Office hours: cyclic swaps and static gradients in a three-spin qubit

LECTURER: Put one electron spin in each of dots 1, 2 and 3 of a model triple dot in natural silicon. Between swaps exchange is off, and H/ħ = Σⱼ ωⱼ S_z(j), with ωⱼ = γBⱼ, γ = gμ_B/ħ and spin 1/2 in each dot. The fields Bⱼ point along z and stay frozen during a run. The qubit is the two-fold multiplicity of total spin S = 1/2. Its S_z = ±1/2 label stores nothing, and S = 3/2 is leakage. Two ideal instantaneous swaps make one cyclic shift 1 → 2 → 3 → 1. One cycle is "wait τ, then shift", done three times.

STUDENT: Why should the gradient vanish instead of merely shrinking?

LECTURER: Each spin spends τ in every dot, so each turns by the same angle τ(ω₁ + ω₂ + ω₃). The S_z terms commute, so order is irrelevant, and the third shift brings every spin home. Up to a global phase,

U = exp[−iτ(ω₁ + ω₂ + ω₃) S_z,tot].

This collective rotation conserves S and acts on the S_z label, not on the multiplicity. Encoded dephasing and leakage both cancel, for any τ and any gradient.

STUDENT: Then there is no small parameter. What is left to scale?

LECTURER: The premises. We can omit the shifts, make the dwells unequal, or add transverse fields. Let D be the root-mean-square deviation of the three ωⱼ from their mean, D⊥ the same for transverse fields, and ω₀ the common Larmor rate. Leakage is a pure number, so it depends on pure numbers: Dt for free evolution over time t, Dτ and the fractional dwell error ε for bad timing, θ = ω₀τ and, at leading order, D⊥/ω₀ for transverse fields, the cycle count N, and ratios among the field deviations.

STUDENT: Start with no shifts.

LECTURER: Take S_z = +1/2 and label states by the dot k that holds the down spin. Free evolution multiplies component k by exp(iω_k t), up to a common phase. The S = 3/2 state is (1, 1, 1)/√3. Averaged over the encoded states, the leakage is

L(t) = ½(1 − |⅓ Σ_k exp(iω_k t)|²) = (2/9) Σ_{j<k} sin²[(ωⱼ − ω_k)t/2].

The S_z = −1/2 sector gives the same L. For Dt ≪ 1, L ≈ D²t²/2. At long times, if the three ωⱼ differ, each sin² averages to 1/2 and L averages to 1/3. The two laws meet at t× = √(2/3)/D.

STUDENT: Numbers, please.

LECTURER: Assume g = 2 and longitudinal hyperfine fields of 0.01, 0.02 and 0.05 mT. Then D = 2.99 × 10⁶ s⁻¹ and t× = 273 ns.

STUDENT: My pulse generator will not give three equal dwells.

LECTURER: Let the first dwell be τ(1 + ε) in every cycle, with ε > 0. The equal parts still cancel, leaving free evolution for ετ. After N cycles the leakage is L(Nετ), while the elapsed time is N(3 + ε)τ. The crossover therefore moves from t× to

t×(1 + 3/ε).

For ε ≪ 1 the gain is 3/ε. For ε ≫ 3 it tends to 1, since the spins then spend nearly all their time in their starting dots. The two terms are equal at ε = 3. With an assumed ε = 0.05, the crossover moves to 16.7 µs.

Free evolution and cyclic shifts with unequal dwells are compared here by their leakage against elapsed time, for the same three longitudinal fields and ε = 0.05; the curve with shifts applies at completed cycles. Without shifts, the leakage leaves the quadratic law around t× and then oscillates about 1/3. With shifts, it stays far lower and is still growing quadratically at the end of the range.

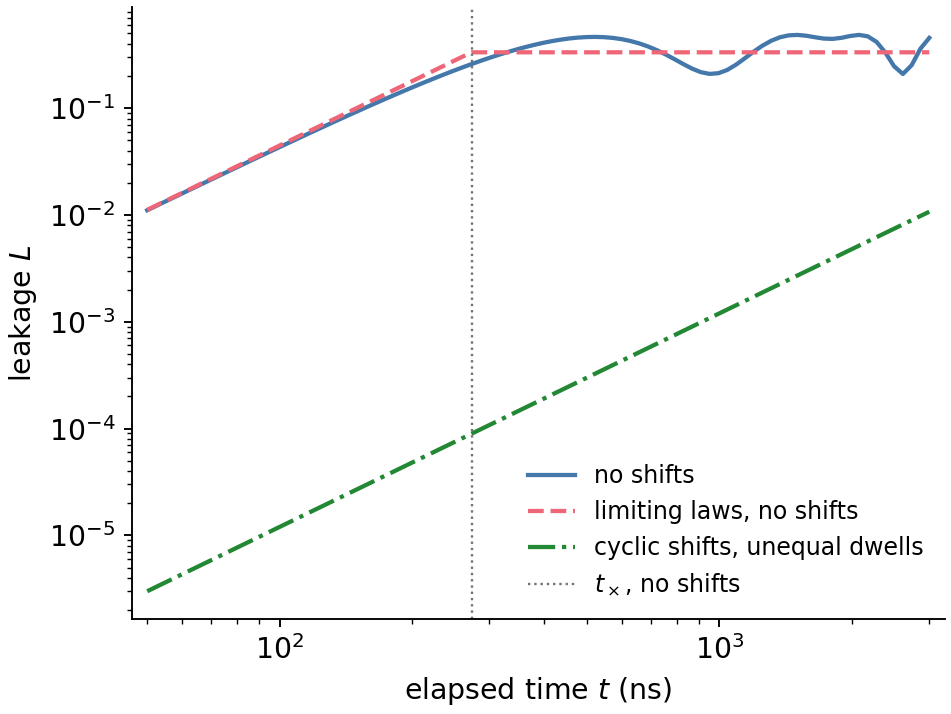

STUDENT: But hyperfine fields are vectors. Does averaging over the three dots still cancel them?

LECTURER: To first order, if |bⱼ|τ ≪ 1 for the full vectors bⱼ, in angular-frequency units and with the applied field included. A spin starting in dot 1 undergoes

exp(−iτb₃·S) exp(−iτb₂·S) exp(−iτb₁·S).

Its rotation vector is τB at first order, with B = b₁ + b₂ + b₃, and the other starting dots give the same. At second order the commutators separate them. For starts in dots 2 and 1,

r₂ − r₁ = τ² b₁ × B.

STUDENT: So a strong applied field makes matters worse, because B grows?

LECTURER: In that regime, yes. Once ω₀τ is no longer small, that expansion is unusable, so treat the common Larmor precession exactly and expand in the transverse part. Give all dots the same longitudinal rate ω₀, and let the transverse fields hⱼ, also as rates, lie along x. In the rotating frame, a spin starting in dot j acquires the transverse rotation

Aⱼ = ∫ h(t) exp(−iω₀t) dt,

where h(t) is the field of the dot it occupies. Each dwell contributes a factor of magnitude 2|sin(θ/2)|/ω₀. Remove the collective mean of the Aⱼ and call the remainders aⱼ. With δⱼ = hⱼ − h̄ and dot labels modulo 3,

Σⱼ |aⱼ|² = (4/ω₀²) sin²(θ/2) Σⱼ |Σ_k δ_{j+k} exp(−ikθ)|², k = 0, 1, 2.

Because Σδⱼ = 0, the last double sum is 3D⊥²(3 − 2cos θ − cos 2θ).

STUDENT: How does that become leakage?

LECTURER: For small longitudinal angles aⱼ = (ωⱼ − ω̄)t, with ω̄ the mean rate, we found L = Σaⱼ²/6. Averaging over the whole S = 1/2 space makes this quadratic form rotation invariant, so L = Σ|aⱼ|²/6 for vectors too. With s = sin(θ/2), one cycle gives

L₁ = 8(D⊥/ω₀)² s⁴(3 − 2s²).

For θ ≪ 1 this is (3/2)D⊥²ω₀²τ⁴, the square of the second-order effect above. Over all θ its ceiling is 8(D⊥/ω₀)², reached at s² = 1. The small-θ law meets the ceiling at θ = (16/3)^(1/4).

STUDENT: One cycle is harmless, but I run many. Doesn't the error add up?

LECTURER: Successive cycles carry phases exp(−3iθ), so the amplitudes form a geometric series:

L_N = L₁ sin²(3Nθ/2)/sin²(3θ/2).

This holds while the rotations Aⱼ, summed over the N cycles, and the rotations of second order in the hⱼ, accumulated over the same cycles, both stay small. Off resonance L_N is bounded by L₁/sin²(3θ/2). At 3θ = 2πm, with integer m not divisible by 3, the amplitudes add in step and

L_N = (27/4) N² (D⊥/ω₀)².

If m is divisible by 3, each dwell contains whole Larmor turns and the first-order rotation vanishes. Near a resonance, quadratic growth gives way to the bounded oscillation around N ≈ 1/|sin(3θ/2)|.

These formulas are for equal dwells. If the first dwell is τ(1 + ε), let φ = (1 + ε)θ. The three dwells then enter Aⱼ with the factors c_k/(iω₀), where c₀ = 1 − exp(−iφ), c₁ = exp(−iφ)[1 − exp(−iθ)] and c₂ = exp(−iθ)c₁. The same steps give

L₁ = ¼(D⊥/ω₀)²(|c₀ − c₁|² + |c₁ − c₂|² + |c₂ − c₀|²),

L_N = L₁ sin²[N(3 + ε)θ/2]/sin²[(3 + ε)θ/2].

The bound is L₁/sin²[(3 + ε)θ/2], the resonances lie at (3 + ε)θ = 2πm, and there L_N = N²L₁.

STUDENT: Where does my device sit?

LECTURER: Take an applied field of 40 mT and an assumed dwell of 10 ns. Assume transverse fields along x with the same three magnitudes as before, so D⊥ = D, and keep the dwell error ε = 0.05. The model then gives:

– Larmor angle per dwell: θ = 70.4 rad, above the crossover value 1.52, which corresponds to a dwell of 0.216 ns.
– Transverse leakage after one cycle: 5.86 × 10⁻⁷.
– Transverse leakage bound for any N, at this order: 2.81 × 10⁻⁶.
– Timing leakage after one cycle: 1.12 × 10⁻⁶.

STUDENT: So timing is the larger problem from the first cycle on?

LECTURER: At these settings, yes. After one cycle it exceeds the transverse leakage, after two it exceeds the transverse bound, and it grows as N² while Nετ ≪ t×. But check the resonances. They are spaced by 2π/[(3 + ε)γτ] = 1.17 mT. The next one above your field has m = 35 and lies at 40.99 mT. There the quadratic law N²L₁ brings the transverse leakage alone to 0.01 after about 98 cycles, or 2.99 µs.

STUDENT: Then I choose the dwell and the field together.

LECTURER: Yes: keep (3 + ε)ω₀τ away from those multiples of 2π, raise ω₀ to lower the transverse ceiling as 1/ω₀², and reduce ε to lower the timing leakage as ε². The longitudinal gradient sets no limit on τ as long as the dwells are equal, the fields static and the swaps ideal.